Can curing alone make a porogen demix before the matrix gels?

I am modelling a porous low-permittivity film made from an ethylene-bridged silane with six condensable groups per molecule, mixed with polystyrene as the porogen. The mixture starts out homogeneous, and the silane condenses during the cure. Can condensation make it unstable before the gel point, with no change in temperature or interaction? How does the answer scale with interaction strength, chain length, loading and functionality?

Answer

Yes, within a window of parameters. Joining monomers into clusters lowers the entropy of mixing, and the mixture loses stability when the weight-average cluster size reaches a threshold W.

Premises and dimensional analysis

Take an incompressible, solvent-free Flory–Huggins mixture. The matrix monomer has volume V₀ and f ≥ 2 equally reactive groups, of which a fraction p, the conversion, has reacted. Bonds form independently, are permanent, close no rings and change no volume. The porogen consists of inert chains of one volume V_p, at volume fraction v. The interaction energy per volume is Bv(1 − v), with B > 0 independent of conversion and cluster size. The temperature T is constant. By instability I mean crossing the spinodal, where the homogeneous state loses local stability at a fixed cluster distribution.

The quantities V₀, V_p, B and kT, with k the Boltzmann constant, contain two dimensions, volume and energy. They therefore form two dimensionless groups:

N = V_p/V₀,  χ = BV₀/(kT).

The conversion p_s at the spinodal is thus a function of N, χ, v and f.

The threshold

A randomly chosen monomer has on average fp bonded neighbours, and each further generation multiplies that number by (f − 1)p. Summing the geometric series gives the weight-average number of monomers per cluster:

N_w = 1 + fp/[1 − (f − 1)p] = (1 + p)/[1 − (f − 1)p].  (1)

It diverges at the gel point p_g = 1/(f − 1), and everything below refers to p < p_g.

Let φₙ be the volume fraction of clusters of n monomers, so that Σφₙ = 1 − v and Σnφₙ = (1 − v)N_w. Apart from terms linear in the fractions, the free energy per volume V₀, in units of kT, is

g = (v/N) ln v + Σ(φₙ/n) ln φₙ + χv(1 − v).

For a fluctuation with Σδφₙ = −δv, its second variation is

δ²g = [1/(Nv) − 2χ]δv² + Σδφₙ²/(nφₙ).

By the Cauchy–Schwarz inequality the last sum is at least δv²/Σnφₙ, with equality for δφₙ ∝ nφₙ. The mixture is therefore locally stable while

1/(Nv) + 1/[(1 − v)N_w] − 2χ > 0.

This condition reads 1/N_w > x, where

x = 1/W = (1 − v)[2χ − 1/(Nv)].  (2)

Between the start of the cure and the gel point, 1/N_w falls monotonically from 1 to 0. There are three cases:

• x ≤ 0: the spinodal is not reached before gelation.
• 0 < x < 1, that is W > 1: the cure carries the mixture across the spinodal.
• x ≥ 1: the uncured mixture is already on or inside the spinodal.

In the middle case, setting N_w = W in (1) gives

p_s = (W − 1)/[1 + (f − 1)W] = (1 − x)/(f − 1 + x).  (3)

The relative lead over gelation is

Δ = 1 − p_s/p_g = fx/(f − 1 + x).  (4)

Since Δ > 0, the crossing precedes the gel point. The three parameters N, χ and v enter through the single combination x, and a larger x means an earlier crossing.

The two ends of the window

For small x the crossing lies just before gelation, and (4) expands as

Δ = [fx/(f − 1)]·[1 − x/(f − 1) + …].  (5)

For small y = 1 − x it lies just after the start of the cure. There p_s = y/(f − y), so

p_s = (y/f)·[1 + y/f + …].  (6)

Both series are geometric. Their ratios have equal magnitude, 1/(2f − 1), at the crossover

x_h = (f − 1)/(2f − 1),

which is also the point where p_s = p_g/2. Each two-term form falls short by a fraction equal to its ratio squared. Using (5) below x_h and (6) above it keeps that fraction at or below 1/(2f − 1)², which is 1/121 for f = 6.

Functionality

At fixed x,

p_s/p_g = (1 − x)/[1 + x/(f − 1)].

This rises with f, starting from (1 − x)/(1 + x) for linear chains, f = 2, where p_g = 1. For large f it becomes (1 − x)[1 − x/(f − 1) + …]. Both conversions then scale as 1/f, and their ratio tends to 1 − x.

Interaction strength

Equation (2) is linear in χ, and the window 0 < x < 1 is χ₁ < χ < χ₂, with

χ₁ = 1/(2Nv),  χ₂ = χ₁ + 1/[2(1 − v)].

Chain length shifts this window without changing its width. The weak-interaction limit is (5) with x = 2(1 − v)(χ − χ₁). The strong-interaction limit is (6) with y = 2(1 − v)(χ₂ − χ). The crossover lies at χ_h = χ₁ + x_h(χ₂ − χ₁).

Chain length

Write (2) as

x = x∞(1 − N_c/N),  x∞ = 2χ(1 − v),  N_c = 1/(2χv).

Chains with N ≤ N_c do not reach the spinodal before gelation. For longer chains put ε = N/N_c − 1, which turns (4) into

Δ = Δ∞·ε/(ε + ε_h),

Δ∞ = fx∞/(f − 1 + x∞),  ε_h = (f − 1)/(f − 1 + x∞).

Just above the threshold length the lead grows linearly:

Δ = Δ∞(ε/ε_h)[1 − ε/ε_h + …].

If x∞ < 1, it saturates for long chains:

Δ = Δ∞[1 − ε_h N_c/N + …].

The crossover, at half the saturated lead, is N_h = N_c(1 + ε_h). If instead x∞ > 1, the window closes at N = N_c x∞/(x∞ − 1), and longer chains are unstable in the uncured mixture.

Loading

A positive x requires v > v_c = 1/(2χN), which is possible if 2χN > 1. Equation (2) then factorises:

x = 2χ(1 − v)(v − v_c)/v.

For a small excess d = v − v_c,

x = 2χ[(1 − v_c)/v_c]·d·[1 − d/(v_c(1 − v_c)) + …].

For a small matrix fraction u = 1 − v,

x = 2χ(1 − v_c)·u·[1 − u v_c/(1 − v_c) + …].

By (5), p_s approaches p_g linearly at both ends. To locate the crossover, expand (2) as x = 2χ + 1/N − 1/(Nv) − 2χv. The two terms that depend on v have a fixed product, so x peaks where they are equal:

v* = 1/√(2χN),  x* = [√(2χ) − 1/√N]².

If x* < 1, every loading between v_c and 1 starts stable and crosses the spinodal before gelation, and v* crosses at the lowest conversion.

Numbers for f = 6

Let all six groups of the bridged silane be able to condense, so that p_g = 1/5 and x_h = 5/11. Take a cure at 400 K and a loading v = 0.3. Assume V₀ = 0.3 nm³ for the silane, V_p = 6 nm³ for the polystyrene chain and B = 8 J/cm³. These three are model parameters, and the following results are the model's.

They give N = 20 and χ = 0.435, hence x = 0.492 and W = 2.03. The spinodal is crossed at

p_s = 0.0925,

which is 46.3% of the gel conversion. Since x lies above x_h, the expansion to use is (6), whose two terms give 0.0919.

At this N and v, the interaction window runs from χ₁ = 0.0833 to χ₂ = 0.798, with the crossover at χ_h = 0.408.

At this χ and v, the threshold length is N_c = 3.84 and the crossover length is N_h = 7.25. Because x∞ < 1, the crossing saturates at a nonzero conversion:

• N = 5: x = 0.142, p_s = 0.167
• N = 10: x = 0.375, p_s = 0.116
• N = 100: x = 0.585, p_s = 0.0743
• N → ∞: x = 0.608, p_s = 0.0698

At N = 20 and the same χ, the threshold loading is v_c = 0.0575. The peak value x* = 0.502 is below 1, so every higher loading starts stable and becomes unstable before the gel point. The earliest crossing occurs at v* = 0.240, where p_s = 0.0905.

Inserting (2) into (3) gives p_s as a function of loading, plotted here for f = 6, χ = 0.435 and four chain lengths from N = 5 to N = 100. Below its threshold v_c each curve is drawn along p_g, because the matrix gels first; above it, the curve dips to a minimum at v* and returns to p_g as v approaches 1. Longer chains cross the spinodal at lower conversion, and both v_c and v* move to smaller loadings.

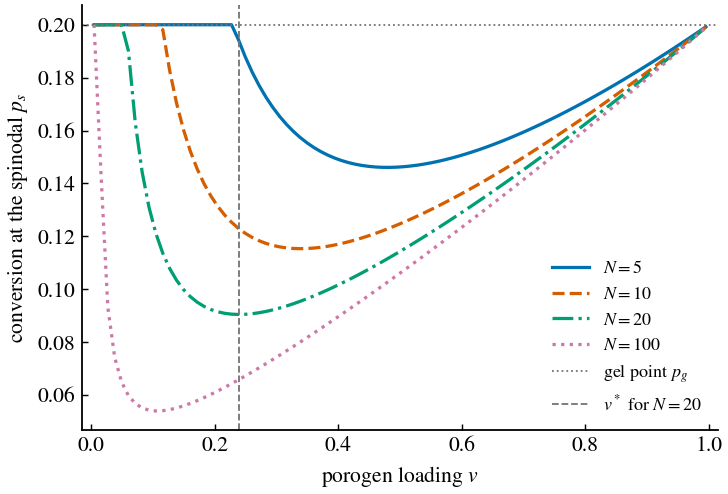

